# How ion energy per film atom scales at a floating SiN substrate

Dear colleague,

The energy that N₂⁺ ions bring to each film atom in a plasma ALD cycle is the product of two factors: the number of ions per deposited atom and the energy of one ion. They respond differently to your settings, so I treat them separately.

## The model and its result

I write $T_e$ in volts, so $eT_e$ is an energy; $m$ and $M$ are the electron and ion masses. The premises are:

- N₂⁺ is the sole ion species, singly charged and cold.
- A collisionless presheath accelerates it to the Bohm speed $u_B=\sqrt{eT_e/M}$, which costs a potential $T_e/2$.
- Electrons at the sheath edge are Maxwellian, with the same density $n_s$ as the ions.
- The substrate draws no net current and emits no electrons.
- Ions give all their kinetic energy to the film, and I assign it to the atoms added in that cycle.

Electrons crossing a retarding sheath potential $V$ carry the particle flux $n_s\sqrt{eT_e/(2\pi m)}\,e^{-V/T_e}$. Equating this to the ion flux $n_su_B$ gives

$$V=\frac{T_e}{2}\Lambda,\qquad \Lambda=\ln\frac{M}{2\pi m}.$$

Adding the presheath energy gives the energy per ion and, from it, the energy per film atom:

$$E_0=\frac{eT_e}{2}(1+\Lambda),\qquad \varepsilon=\frac{J\,t\,E_0}{e\,N_{\rm dep}}.$$

Here $J$ is the magnitude of the ion current density alone, $t$ the plasma time per cycle, and $N_{\rm dep}$ the number of Si and N atoms added per area and cycle.

## What dimensions alone tell us

The ion energy can depend on $eT_e$, $m$ and $M$. Dimensions then require $E_0=eT_e\,g(M/m)$; the flux balance supplies $g=(1+\Lambda)/2$. The other factor, $Jt/(eN_{\rm dep})$, is dimensionless and counts ions per film atom.

Two further lengths or times enter below: a mean free path, compared with the sheath thickness, and a growth time, compared with $t$. Each ratio creates a crossover.

## Ion mass

Put $r=M/(2\pi m)$. The electron-repelling sheath vanishes at $r=1$. Just above it, with $r=1+\delta$,

$$E_0=\frac{eT_e}{2}\left(1+\delta-\frac{\delta^2}{2}+\dots\right).$$

For large $r$, the sheath term $eT_e\Lambda/2$ leads, and the presheath adds the relative correction $1/\Lambda$. The two contributions are equal at $r=e_{\rm N}$, where $e_{\rm N}$ is the base of natural logarithms. A proton already lies above this crossover.

What you hold fixed matters. At fixed $J$, $\varepsilon$ rises logarithmically with $M$. At fixed $n_s$, $J=en_su_B$ gives

$$\varepsilon\propto T_e^{3/2}\,\frac{1+\ln r}{\sqrt r}.$$

The mass factor peaks at the same $r=e_{\rm N}$. N₂⁺ lies above the peak, so a heavier ion at the same edge density would deliver less energy per atom.

## Plasma time and growth per cycle

Let the film atoms added follow an assumed saturation law,

$$N_{\rm dep}=N_s(1-e^{-t/\tau}),\qquad N_s=n_f h,$$

where $n_f$ is the film's atomic density, $h$ the saturated growth per cycle, and $\tau$ is independent of $J$. Then

$$\varepsilon=\frac{JE_0}{eN_s}\,\frac{t}{1-e^{-t/\tau}}.$$

The two limits are

$$\varepsilon\to\frac{JE_0\tau}{eN_s}\left(1+\frac{t}{2\tau}\right)\quad(t\ll\tau),$$

$$\varepsilon\to\frac{JE_0t}{eN_s}\left(1+e^{-t/\tau}\right)\quad(t\gg\tau).$$

The leading forms meet at $t=\tau$. Shortening the pulse does not take the energy per atom to zero: dose and growth vanish together, leaving a floor.

The plot below shows the collisionless $\varepsilon$ against $t$ for N₂⁺ at $J$ = 0.05 mA cm⁻², with assumed values $T_e$ = 3 V, $n_f$ = 9 × 10²² cm⁻³, $h$ = 0.05 nm and $\tau$ = 2 s. The full result leaves the floor of 20.8 eV near $t=\tau$, where the two leading forms cross, and then joins the line proportional to $t$.

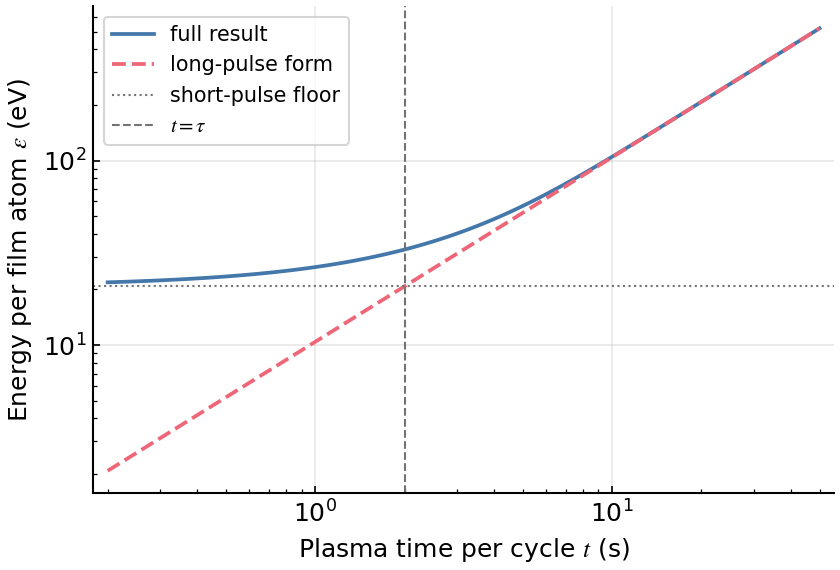

At fixed $t/\tau$, $\varepsilon\propto1/h$. The growth per cycle at which the film receives one ion per atom is

$$h_1=\frac{Jt}{en_f(1-e^{-t/\tau})}.$$

Below $h_1$ there is more than one ion per atom; above it, less than one.

## Collisions: crossovers in current and temperature

To find where the collisionless result gives way, I use a model sheath of thickness $s=\sigma\lambda_D$, with constant $\sigma$ and a uniform field. Charge exchange has a constant mean free path $\lambda$ and leaves the new ion at rest. It conserves ion flux, so $V$ is unchanged. With $n_s=J/(eu_B)$,

$$\lambda_D^2=\frac{\varepsilon_0T_eu_B}{J},\qquad k=\frac{s}{\lambda}=\frac{\sigma}{\lambda}\sqrt{\frac{\varepsilon_0T_eu_B}{J}},$$

where $\varepsilon_0$ is the vacuum permittivity.

An ion crosses without collision with probability $e^{-k}$. Otherwise its last collision, at distance $x$ from the substrate, leaves it to gain $eVx/s$. Averaging over $x$ with weight $e^{-x/\lambda}/\lambda$ gives

$$E_k=E_0e^{-k}+\frac{eV}{k}\left[1-(1+k)e^{-k}\right].$$

Its limits, with leading corrections, are

$$E_k=\frac{eT_e}{2}\left[1+\Lambda-k\left(1+\frac{\Lambda}{2}\right)+\dots\right]\quad(k\ll1),$$

$$E_k=\frac{eV}{k}+e^{-k}\left(\frac{eT_e}{2}-\frac{eV}{k}\right)\quad(k\gg1).$$

The second expression is an identity; its last term is exponentially small at large $k$. The leading forms meet at $k_*=\Lambda/(1+\Lambda)$, where $E_k/E_0=1-k_*e^{-k_*}$. In terms of your settings, the crossovers are

$$J_*=\frac{\varepsilon_0T_eu_B\sigma^2}{k_*^2\lambda^2},\qquad
T_*=\left[\left(\frac{k_*\lambda}{\sigma}\right)^2\frac{J}{\varepsilon_0}\right]^{2/3}\left(\frac{M}{e}\right)^{1/3}.$$

With $N_{\rm dep}$ and the remaining parameters fixed, the powers are:

| Parameter | Small $k$ | Large $k$ |
|---|---|---|
| $J$ | $\varepsilon\propto J$ | $\varepsilon\propto J^{3/2}$ |
| $T_e$ | $\varepsilon\propto T_e$ | $\varepsilon\propto T_e^{1/4}$ |
| $\lambda$ | independent | $\varepsilon\propto\lambda$ |
| $M$ | $\varepsilon\propto1+\Lambda$ | $\varepsilon\propto M^{1/4}\Lambda$ |

Low current and high electron temperature both thicken the sheath and push it towards the collisional side.

$E_k$ counts ions alone. If charge exchange passes the full ion energy to the neutral, and every such neutral reaches the film without loss, the energies along the chain add up to $E_0$ again. Collisions then divide the energy among more particles without changing the total.

## Numbers for N₂⁺ during SiN growth

Take a model process with $J$ = 0.05 mA cm⁻², $t$ = 10 s and an ion mass of 28.01 amu. The assumed parameters are $T_e$ = 3 V, $n_f$ = 9 × 10²² cm⁻³, $h$ = 0.05 nm, $\tau$ = 2 s, $\lambda$ = 10 mm and $\sigma$ = 5. The results belong to this model:

| Quantity | Value |
|---|---|
| Sheath potential $V$ | 13.5 V |
| Collisionless ion energy $E_0$ | 15.0 eV |
| Ions per film atom | 6.98 |
| Collisionless energy per film atom | 105 eV |
| Short-pulse floor, collisionless | 20.8 eV |
| One-ion-per-atom growth $h_1$ | 0.349 nm |
| Sheath thickness $s$ | 2.07 mm |
| Collision parameter $k$ | 0.207 |
| Ion energy with collisions $E_k$ | 13.4 eV |
| Energy per film atom from ions, with collisions | 93.7 eV |
| Crossover current $J_*$ | 0.00264 mA cm⁻² |
| Crossover temperature $T_*$ | 21.3 V |

This process sits above $J_*$, below $T_*$ and beyond $t=\tau$: on the collisionless side, with growth past its crossover. There, at fixed $J$, halving $T_e$ halves the collisionless energy per atom by making each ion gentler. Halving $J$ at fixed $T_e$ and $t$ achieves the same total with half as many ions, each at its original energy. If your film responds differently to those two changes, energy per atom alone does not determine its response.